# Why do three-colourings of the square lattice grow as $(4/3)^{3/2}$ per face?

## Question

I colour the faces of a square lattice with three colours so that faces sharing an edge differ. The number of colourings of $N$ faces is supposed to grow as $W^N$, where $W=(4/3)^{3/2}$ is Lieb's constant for square ice. Pauling's counting argument gives me $3/2$ instead.

Why are colourings and ice the same problem, and how does one get from the transfer matrix to that closed form? I would like to see the Bethe ansatz and the final integral worked out, with anything that is assumed marked as such.

## Answer

### Setting and premise

Take $M$ rows of $L$ faces, periodic in the horizontal direction and free at the top and bottom, so that the lattice is a cylinder. Let $L$ be a multiple of 4, let $C_{L,M}$ be the number of proper three-colourings, and define

$$W=\lim_{L\to\infty}\,\lim_{M\to\infty}C_{L,M}^{1/(LM)}.\tag{1}$$

One statement is taken as a premise without proof.

> **Dominant-state premise.** The Bethe vector constructed in sections 3 and 4, with $L/2$ up arrows and consecutive quantum numbers centred on zero, is nonzero and belongs to the largest eigenvalue of the transfer matrix.

Integrals without limits run over the real line, and the Fourier transform is $\hat F(q)=\int e^{iq\alpha}F(\alpha)\,d\alpha$.

### 1. Colourings are ice states

Label the colours $0,1,2$ modulo 3. A walker who crosses an edge sees the colour change by $+1$ or $-1$. Draw an arrow on that edge, pointing to the walker's left for $+1$ and to the right for $-1$. Crossing back reverses both the sign and the walker's left, so the arrow is well defined.

Now walk anticlockwise around a vertex. An inward arrow contributes $+1$ and an outward arrow $-1$. The four changes must add to a multiple of 3, and among the possible sums $0,\pm2,\pm4$ this singles out $0$. Every interior vertex therefore has two arrows in and two out, which is the **ice rule**.

Conversely, take arrows that obey the ice rule, choose the colour of one face in one of three ways, and propagate it across the edges. The ice rule makes this consistent around each vertex, which leaves the path around the cylinder to be checked. If $n$ of the $L$ vertical arrows in a row point up, the colour changes by $2n-L$ along that path. An ice state thus gives three colourings if $2n-L$ is a multiple of 3, and none otherwise.

For Pauling's estimate, note that $N$ vertices come with $2N$ edges and that 6 of the 16 arrow patterns at a vertex are allowed. Treating the vertex constraints as independent gives $2^{2N}(6/16)^N$ states, or $W_{\rm P}=3/2$ per vertex. The count below does not assume independence.

### 2. The transfer matrix

Call an edge *occupied* if its arrow points up or to the right. The ice rule then says that a vertex has as many occupied edges below and to its left as above and to its right.

Consider one row of vertices, with occupied vertical edges at $y_1<y_2<\dots$ below it and at $x_1<x_2<\dots$ above it. Let $h_i\in\{0,1\}$ be the occupation of the horizontal edge to the right of column $i$. The ice rule gives

$$h_i=h_0+\#\{j:y_j\le i\}-\#\{j:x_j\le i\}.$$

Periodicity, $h_L=h_0$, makes the number $n$ of occupied vertical edges the same in every row. Keeping each $h_i$ equal to 0 or 1 forces the two sets of positions to interlace:

$$h_0=0:\quad 1\le y_1\le x_1\le y_2\le\dots\le y_n\le x_n,$$

$$h_0=1:\quad x_1\le y_1\le x_2\le\dots\le x_n\le y_n\le L.$$

The transfer matrix element $T_n(x,y)$ is the number of these two chains that the pair $x,y$ satisfies. Its action on a function $f$ is

$$(T_nf)(x)=\sum_{y_1=1}^{x_1}\sum_{y_2=x_1}^{x_2}\cdots\sum_{y_n=x_{n-1}}^{x_n}{}'\,f(y)\;+\;\sum_{y_1=x_1}^{x_2}\cdots\sum_{y_n=x_n}^{L}{}'\,f(y),\tag{2}$$

where the prime omits terms in which two of the $y_j$ coincide. With $\mathbf 1$ the vector of ones, section 1 gives

$$C_{L,M}=3\sum_{n:\;2n-L\,\equiv\,0\ (\mathrm{mod}\ 3)}\mathbf 1^{\mathsf T}\,T_n^{\,M-1}\,\mathbf 1.\tag{3}$$

Exchanging $x$ and $y$ exchanges the two chains, so $T_n$ is symmetric. Its entries are non-negative and its diagonal entries equal 2. It is irreducible, because any one occupied edge may move to an empty neighbouring column. By the Perron–Frobenius theorem its largest eigenvalue is simple, exceeds all others in modulus, and has a positive eigenvector, which therefore overlaps $\mathbf 1$.

The sector $n=L/2$ appears in (3), and by the premise it contains the largest eigenvalue $\Lambda$ of all sectors. Hence $C_{L,M}^{1/M}\to\Lambda$ and

$$\ln W=\lim_{L\to\infty}\frac{\ln\Lambda}{L}.$$

The number of ice states on a torus is $\sum_n\operatorname{Tr}T_n^M$, which grows with the same $\Lambda$. So $W$ is also the number of ice states per vertex with periodic boundaries.

### 3. The Bethe ansatz

Try a sum over the permutations $P$ of $n$ distinct numbers $z_j\ne1$:

$$f(y)=\sum_P A_P\prod_{j=1}^n z_{Pj}^{\,y_j}.\tag{4}$$

If the primes in (2) are ignored, each summation is geometric and yields a *lower-end* term and an *upper-end* term:

$$\sum_{y=a}^{b}z^y=\frac{z^a}{1-z}-\frac{z^{b+1}}{1-z}.$$

The primes are restored by inclusion and exclusion, subtracting the terms in which two neighbouring variables coincide at their common end point. No $y_j$ can coincide with both of its neighbours, because the $x_j$ are distinct, so the coincidences form disjoint pairs. The resulting terms are of three kinds.

**Two variables at the same end point.** Let neighbouring variables carry the bases $z$ and $w$, in that order, and share the end point $x$. The upper end of the first times the lower end of the second, together with the subtracted coincidence, gives

$$(zw)^x\left[-\frac{z}{(1-z)(1-w)}-1\right]=-(zw)^x\,\frac{s(w,z)}{(1-z)(1-w)},$$

where

$$s(z,w)=1-z+zw.$$

The anisotropy $\Delta$ of the six-vertex model is defined by writing this function as $1-2\Delta z+zw$, so ice is the case $\Delta=1/2$.

Apart from $s(w,z)$ and the amplitude, such a term is unchanged when $z$ and $w$ are exchanged. These terms therefore cancel in pairs if

$$A_{\dots z,w\dots}\,s(w,z)+A_{\dots w,z\dots}\,s(z,w)=0.$$

This condition is met by

$$A_P=\operatorname{sgn}(P)\prod_{i<j}s(z_{Pi},z_{Pj}),\tag{5}$$

since an exchange of neighbours flips the sign and reverses the arguments of one factor.

**Terms containing every $x_j$ once.** In the surviving terms no upper end is followed by a lower end, so each is a string of lower ends followed by a string of upper ends. Taking all upper ends in the first sum of (2), or all lower ends in the second, reproduces $f(x)$. The coefficient is

$$\Lambda=\prod_{j=1}^n\frac{z_j}{z_j-1}+\prod_{j=1}^n\frac{1}{1-z_j}.\tag{6}$$

**Terms lacking one position $x_r$.** In the first sum such a term has $r$ lower ends, and the limit $y_1=1$ supplies the factor $z_{P1}/(1-z_{P1})$. In the second sum, for a permutation $Q$, it has $r-1$ lower ends, and the limit $y_n=L$ supplies $-z_{Qn}^{L+1}/(1-z_{Qn})$. For the cyclic shift $Q=(P2,\dots,Pn,P1)$ all the other factors agree, so the two terms cancel if $A_P=z_{P1}^L A_Q$.

The shift has sign $(-1)^{n-1}$ and reverses every factor of (5) that contains $z_{P1}$. The condition becomes the **Bethe equations**

$$z_j^L=(-1)^{n-1}\prod_{l\ne j}\frac{s(z_j,z_l)}{s(z_l,z_j)},\qquad j=1,\dots,n.\tag{7}$$

When they hold, $T_nf=\Lambda f$ with $\Lambda$ given by (6).

### 4. Real roots

Introduce real variables $\alpha_j$ through

$$z=e^{ik(\alpha)}=\frac{\sqrt3+it}{\sqrt3-it},\qquad t=\tanh\frac\alpha2,$$

so that

$$k(\alpha)=2\arctan\frac{\tanh(\alpha/2)}{\sqrt3},\qquad k'(\alpha)=\frac{\sqrt3}{2\cosh\alpha+1}.\tag{8}$$

The function $k$ is odd and increases from $-\pi/3$ to $\pi/3$. Substitution gives

$$s(z_j,z_l)=\frac{3(1-t_jt_l)-i\sqrt3\,(t_j-t_l)}{(\sqrt3-it_j)(\sqrt3-it_l)}.$$

The denominator is symmetric in $j$ and $l$, and $(t_j-t_l)/(1-t_jt_l)=\tanh[(\alpha_j-\alpha_l)/2]$. The ratio in (7) is therefore a function of the difference of the two variables:

$$\frac{s(z_j,z_l)}{s(z_l,z_j)}=e^{-ik(\alpha_j-\alpha_l)}.$$

Set $n=L/2$, which is even. The logarithm of (7) then involves quantum numbers $I_j$ that are halves of odd integers, and the state named in the premise is the one with

$$L\,k(\alpha_j)+\sum_{l=1}^n k(\alpha_j-\alpha_l)=2\pi I_j,\qquad I_j=j-\frac{n+1}{2}.\tag{9}$$

These equations have a unique real solution. To see this, put $K(\alpha)=\int_0^\alpha k(\beta)\,d\beta$ and observe that (9) is the condition for a stationary point of

$$Y=L\sum_jK(\alpha_j)+\sum_{j<l}K(\alpha_l-\alpha_j)-2\pi\sum_jI_j\alpha_j.$$

Since $K''=k'>0$, the function $Y$ is strictly convex. Since $k$ approaches its limits exponentially, $K(\alpha)\ge\frac\pi3|\alpha|-\text{const}$. Combining this with $\sum_{j<l}|\alpha_l-\alpha_j|\ge2\sum_jI_j\alpha_j$ and $4|I_j|\le L-2$ gives

$$Y\ge\frac{2\pi}{3}\sum_j|\alpha_j|-\text{const}.$$

Thus $Y$ grows in every direction, and its single stationary point is its minimum.

The map $\alpha_j\to-\alpha_{n+1-j}$ preserves (9), so by uniqueness the roots come in pairs $\pm\alpha$. They are distinct because the $I_j$ are distinct. Hence none is zero, and $z_j\ne1$ as (4) required.

The pairing $z\leftrightarrow1/z=\bar z$ makes both products in (6) equal to $\prod_j|1-z_j|^{-1}$. Using

$$|1-z|^2=\frac{4t^2}{3+t^2}=\frac{\cosh\alpha-1}{\cosh\alpha+\frac12},$$

we obtain

$$\ln\Lambda=\ln2+\frac12\sum_{j=1}^n\ell(\alpha_j),\qquad \ell(\alpha)=\ln\frac{\cosh\alpha+\frac12}{\cosh\alpha-1}.\tag{10}$$

### 5. The root-density equation

Define the counting function and its derivative,

$$\nu(\alpha)=\frac1{2\pi}\Big[k(\alpha)+\frac1L\sum_lk(\alpha-\alpha_l)\Big],\qquad\rho_L=\nu'.$$

Because $n/L=1/2$, the function $\nu$ increases from $-1/4$ to $1/4$, and

$$0<\rho_L\le R,\qquad R=\frac{3k'(0)}{4\pi}.$$

By (9), $\nu(\alpha_j)=I_j/L$. These values are the midpoints of $n$ cells of width $1/L$ that tile the range of $\nu$. A sum over roots is therefore a midpoint rule in the variable $\nu$. On each half-cell a function departs from its midpoint value by at most its variation there, so for $F$ of total variation $V(F)$,

$$\Big|\frac1L\sum_jF(\alpha_j)-\int F\rho_L\,d\alpha\Big|\le\frac{V(F)}{2L}.\tag{11}$$

Apply this to the sum in $\nu'$, with $F(\beta)=k'(\alpha-\beta)$ and $V(F)=2k'(0)$. It shows that $\rho_L$ satisfies, up to an error of at most $k'(0)/L$, the **root-density equation**

$$2\pi\rho(\alpha)=k'(\alpha)+\int k'(\alpha-\beta)\,\rho(\beta)\,d\beta.\tag{12}$$

Let $\rho$ be a bounded solution of (12), and subtract the two equations. Since $\int k'\,d\alpha=2\pi/3$,

$$\sup|\rho_L-\rho|\le\frac13\sup|\rho_L-\rho|+\frac{k'(0)}{2\pi L},$$

which gives $\sup|\rho_L-\rho|\le R/L$. The densities $\rho_L$ thus converge uniformly to $\rho$.

### 6. Solution by Fourier transform

Consider the family

$$g_\mu(\alpha)=\frac{\sin\mu}{\cosh\alpha-\cos\mu},\qquad0<\mu<\pi.$$

Integrate $e^{iq\alpha}g_\mu(\alpha)$ around the strip $0\le\operatorname{Im}\alpha\le2\pi$. The upper boundary contributes $-e^{-2\pi q}\hat g_\mu$. The poles of $g_\mu$ in the strip lie at $i\mu$ and $i(2\pi-\mu)$, with residues $-i$ and $+i$. The residue theorem gives

$$(1-e^{-2\pi q})\,\hat g_\mu=2\pi\big(e^{-\mu q}-e^{-(2\pi-\mu)q}\big),$$

that is,

$$\hat g_\mu(q)=2\pi\,\frac{\sinh[(\pi-\mu)q]}{\sinh\pi q}.\tag{13}$$

By (8), $k'=g_{2\pi/3}$. Write $u=2\pi q/3$ and use $\sinh3v=\sinh v\,(2\cosh2v+1)$ to get

$$\frac{\widehat{k'}(q)}{2\pi}=\frac{\sinh(\pi q/3)}{\sinh\pi q}=\frac1{2\cosh u+1}.$$

The convolution in (12) becomes a product, so $\hat\rho=(1+\hat\rho)/(2\cosh u+1)$. Solving this, and inverting with the case $\mu=\pi/2$ of (13), gives

$$\hat\rho(q)=\frac1{2\cosh u},\qquad\rho(\alpha)=\frac{3}{8\pi\cosh(3\alpha/4)}.\tag{14}$$

This solution is bounded, as section 5 required. Its integral is $\hat\rho(0)=1/2$, in agreement with $n/L$.

### 7. The entropy integral

The function $\ell$ in (10) is integrable and decreases with $|\alpha|$, but it diverges logarithmically at $\alpha=0$. To use (11), split it at a height $H$ as $\ell=\min(\ell,H)+G_H$.

The first part is integrable and has finite variation. By (11) and uniform convergence, its sum over roots divided by $L$ tends to $\int\rho\min(\ell,H)\,d\alpha$.

For the second part, $\nu(0)=0$ and $\rho_L\le R$ imply $|\alpha_j|\ge|I_j|/(RL)$. Since $G_H$ does not increase with $|\alpha|$, comparing the sum with an integral gives $L^{-1}\sum_jG_H(\alpha_j)\le2R\int G_H\,d\alpha$ for every $L$. This bound tends to zero as $H\to\infty$.

The term $\ln2$ in (10) drops out on division by $L$. Both $\rho$ and $\ell$ are square integrable, so Parseval's theorem applies:

$$\ln W=\frac12\int\rho\,\ell\,d\alpha=\frac1{4\pi}\int\hat\rho\,\hat\ell\,dq.$$

To find $\hat\ell$, note that $g_\mu=\partial_\mu\ln(\cosh\alpha-\cos\mu)$, so that $\ell=\int_0^{2\pi/3}g_\mu\,d\mu$. Integrating (13) over $\mu$ gives

$$\hat\ell(q)=2\pi\,\frac{\cosh\pi q-\cosh(\pi q/3)}{q\sinh\pi q}=\frac{4\pi\sinh u}{q\,(2\cosh u+1)}.$$

Insert this and (14). The integrand is even and $dq/q=du/u$, so

$$\ln W=\int_0^\infty\frac{\tanh u}{2\cosh u+1}\,\frac{du}{u}.\tag{15}$$

The first factor is a logarithmic derivative:

$$\frac{\tanh u}{2\cosh u+1}=\frac{d}{du}\ln\frac{2\cosh u}{2\cosh u+1}=\frac{d}{du}\ln\frac{(1-e^{-u})(1-e^{-4u})}{(1-e^{-2u})(1-e^{-3u})}.$$

Differentiating factor by factor turns it into

$$\sum_{m=1}^4\frac{c_m}{e^{mu}-1},\qquad(c_1,c_2,c_3,c_4)=(1,-2,-3,4).$$

Define $B(v)=1/(e^v-1)-1/v$, which is continuous for $v\ge0$ with $B(0)=-1/2$ and $B(\infty)=0$. Because $\sum_mc_m/m=0$ and $\sum_mc_m=0$, the sum above equals $\sum_mc_m[B(mu)-B(u)]$.

Frullani's theorem, which holds for a continuous function with finite limits at $0$ and $\infty$, gives

$$\int_0^\infty\frac{B(mu)-B(u)}{u}\,du=[B(\infty)-B(0)]\ln m=\frac12\ln m.$$

Equation (15) therefore becomes

$$\ln W=\frac12\,(-2\ln2-3\ln3+4\ln4)=\frac32\ln\frac43,$$

and

$$\boxed{\,W=\left(\frac43\right)^{3/2}\,}\tag{16}$$

This holds under the dominant-state premise, with the limits taken as in (1). If all ice states have the same energy, the residual entropy per vertex is $k_{\rm B}\ln W=\frac32k_{\rm B}\ln\frac43$.

### 8. Numerical illustration: colouring a long cylinder

Adding one row to a long cylinder multiplies the number of colourings by $\Lambda$. This factor can be computed from the Bethe roots and compared with a direct count from (3), which uses neither the ansatz nor the premise.

For $L=4$ the two roots are $z=e^{ik}$ and $1/z$, and (7) reduces to $2z^4-z^3-z+2=0$, or $4\cos^2k-\cos k-2=0$. The solution with $|k|<\pi/3$ has $\cos k=(1+\sqrt{33})/8$, so (6) gives

$$\Lambda=\frac1{1-\cos k}=\frac{7+\sqrt{33}}2.$$

For $L=8$, solving (9) numerically gives the roots ±0.53269 and ±2.0844, and $\Lambda$ follows from (10).

How close do so few roots come to the limiting density that determines $W$? The figure compares $\rho_L=\nu'$ for $L=4$ and $L=8$, both with $n=L/2$, with the density $\rho$ of (14), and marks the four roots for $L=8$ at zero height. The curves are already close: at $\alpha=0$, $\rho_L$ exceeds $\rho$ by 3.4 percent for $L=4$ and by 0.83 percent for $L=8$.

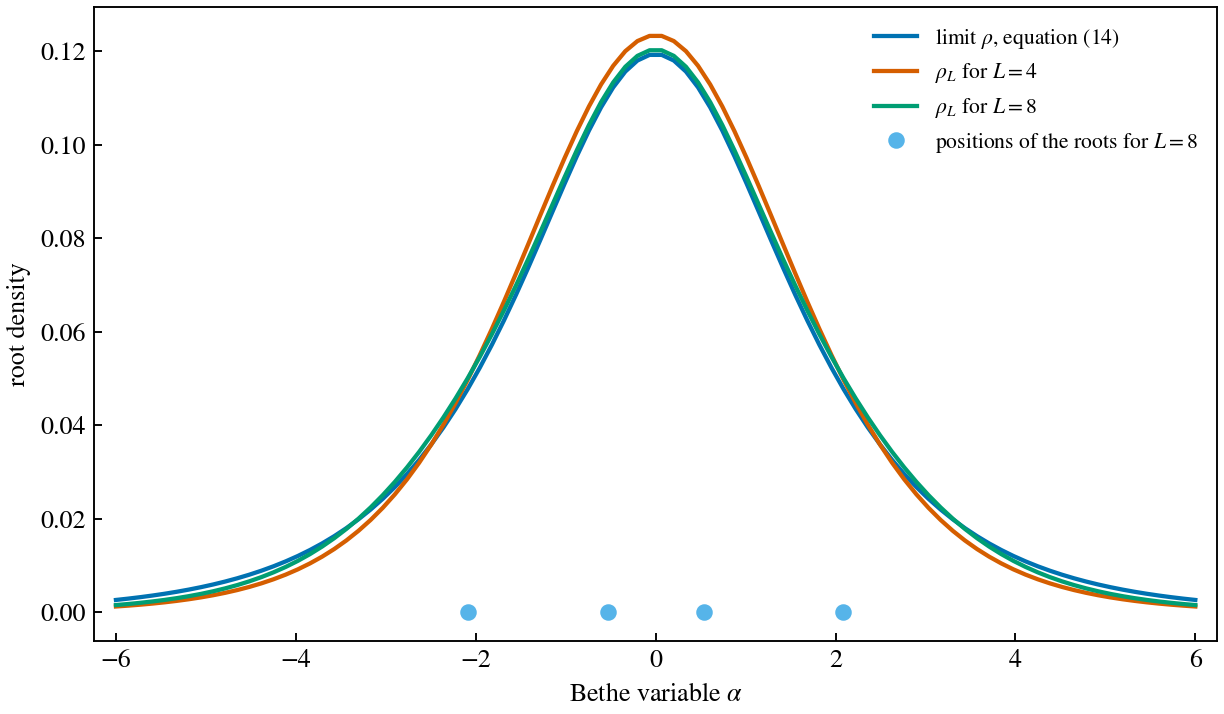

| Circumference $L$ | $\Lambda$ from the roots | Direct count $C_{L,12}/C_{L,11}$ | Factor per face $\Lambda^{1/L}$ |
|---|---|---|---|
| 4 | 6.3723 | 6.3723 | 1.5888 |
| 8 | 33.677 | 33.677 | 1.5521 |

At both widths the Bethe value and the direct count agree to within one part in $10^5$. The factor per face at $L=8$ lies between the value at $L=4$ and the limit (16).

That limit is $W$ = 1.5396 colourings per face, or an entropy of 0.4315 $k_{\rm B}$ per face. Pauling's $W_{\rm P}=3/2$ corresponds to 0.4055 $k_{\rm B}$, and $W$ exceeds $W_{\rm P}$ by 2.6 percent.